# Does a line's activation energy know about its prefactor?

I write the lifetime of one line as

$$\ln\frac{t}{t_0}=a+\frac{E}{kT},$$

with $t_0$ a fixed reference time, $a$ the sum of all other log-factors, and $E$ the activation energy. All lines share the temperature $T$ and the current density, and neither $a$ nor $E$ depends on $T$. The standard deviations of $a$ and $E$ are $s_0$ and $s_E$, and $s$ is the standard deviation of the natural logarithm of lifetime. I abbreviate $b=s_E/kT$.

If $a$ and $E$ are independent and normal, then $\ln t$ is normal and

$$s_{\rm ind}^2=s_0^2+b^2 .$$

The assumption I want to test is independence.

## Where it enters

It enters twice. First, a sum of independent normal variables is normal, which makes $t$ lognormal. Second, the variance of any sum is

$$\operatorname{Var}(\ln t)=\operatorname{Var}(a)+\frac{\operatorname{Var}(E)}{(kT)^2}+\frac{2\operatorname{Cov}(a,E)}{kT},$$

and independence deletes the last term.

My lines are narrow Cu lines with mixed bamboo and polycrystalline segments, treated as a model ensemble. The segment mix gives $a$ and $E$ a common cause. Let $u$ be a standardised score that rises with the polycrystalline content of a line. I assume that a higher $u$ lowers both the activation energy and the prefactor of the lifetime:

$$E=\bar E+s_E\left(-\lambda_E u+\sqrt{1-\lambda_E^2}\,v\right),$$

$$a=\bar a+s_0\left(-\lambda_a u+\sqrt{1-\lambda_a^2}\,w\right),$$

where $u,v,w$ are independent standard normal variables and both loadings $\lambda$ lie between 0 and 1. The individual spreads are still $s_E$ and $s_0$.

## The correction

Only $u$ appears in both expressions, so

$$\operatorname{Cov}(a,E)=\lambda_a\lambda_E\,s_0s_E\equiv\rho\,s_0s_E .$$

Since $\ln t$ is a linear combination of $u,v,w$, it remains normal. The lifetimes stay lognormal, with

$$s^2=s_0^2+b^2+2\rho s_0 b .$$

The variance is linear in $\rho$, so this one term completes it. For the width itself, expanding the square root gives the first correction

$$s\simeq s_{\rm ind}+\frac{\rho s_0 b}{s_{\rm ind}} .$$

Does the width still grow on cooling? Differentiating,

$$\frac{d(s^2)}{dT}=-\frac{2b}{T}\,(b+\rho s_0).$$

For $\rho\ge0$ and $s_E>0$ it does. If the two loadings had opposite signs, $\rho$ would be negative, and growth on cooling would require $b>|\rho|s_0$.

The relative change of the variance is

$$\frac{s^2}{s_{\rm ind}^2}-1=\frac{2\rho s_0b}{s_0^2+b^2}\le\rho ,$$

because $(b-s_0)^2\ge0$. Equality holds at $b=s_0$, that is, at $T^*=s_E/(ks_0)$. Below $T^*$, cooling raises the added variance but lowers its relative share.

## Size in the model lines

I take a test temperature of 573 K and a use temperature of 378 K. The assumed parameters are $s_E=$ 20 meV, $s_0=$ 0.3, $\lambda_E=$ 0.6 and $\lambda_a=$ 0.5, which give $\rho=$ 0.300. The numbers below therefore belong to the model.

| Condition | $b$ | $s_{\rm ind}$ | $s$ | Relative change of variance |
|---|---:|---:|---:|---:|
| Test | 0.405 | 0.504 | 0.572 | 0.287 |
| Use | 0.614 | 0.683 | 0.760 | 0.237 |

The first-order formula gives $s=$ 0.764 at use. Both temperatures lie below $T^*=$ 774 K, so the relative change is smaller at use than at test.

The early failures show what this costs. With $\bar a$ and $\bar E$ fixed, the median does not depend on $\rho$. The time by which a fraction $q$ has failed is

$$t_q=t_{50}\,e^{-zs},$$

where $t_{50}$ is the median and a standard normal variable lies below $-z$ with probability $q$. For $q=$ 0.001, $z=$ 3.09, and the covariance multiplies $t_q$ at use by 0.789.

## If I calibrate at test temperature

Suppose I measure $s$ at the test temperature $T_t$, know $s_E$ separately, and extrapolate to the use temperature $T_u$ as if $a$ and $E$ were independent:

$$s_{\rm cal}^2=s^2(T_t)+b_u^2-b_t^2 .$$

The measured width already contains the covariance at $T_t$. What I miss is

$$s^2(T_u)-s_{\rm cal}^2=2\rho s_0(b_u-b_t),$$

which is a fraction $1-T_u/T_t=$ 0.340 of the full covariance term at use. This fraction contains neither $\rho$ nor either spread.

Here $s_{\rm cal}=$ 0.735, against the model's 0.760. The true $t_q$ is 0.925 times the extrapolated one. Calibration thus removes part of the error, but the extrapolated early-failure time remains too long for this positive correlation.

The plot below shows the three widths against temperature, with $s_E=$ 20 meV, $s_0=$ 0.3 and $\rho=$ 0.300 held fixed and the calibration made at 573 K. The calibrated curve meets the full model at the test temperature. On cooling towards use it falls progressively below the model, but stays above the independent width.

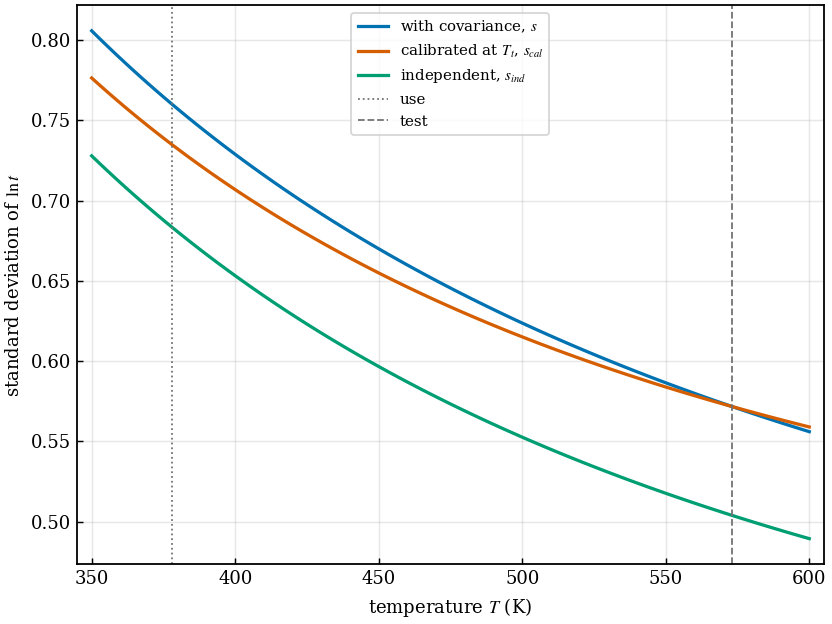

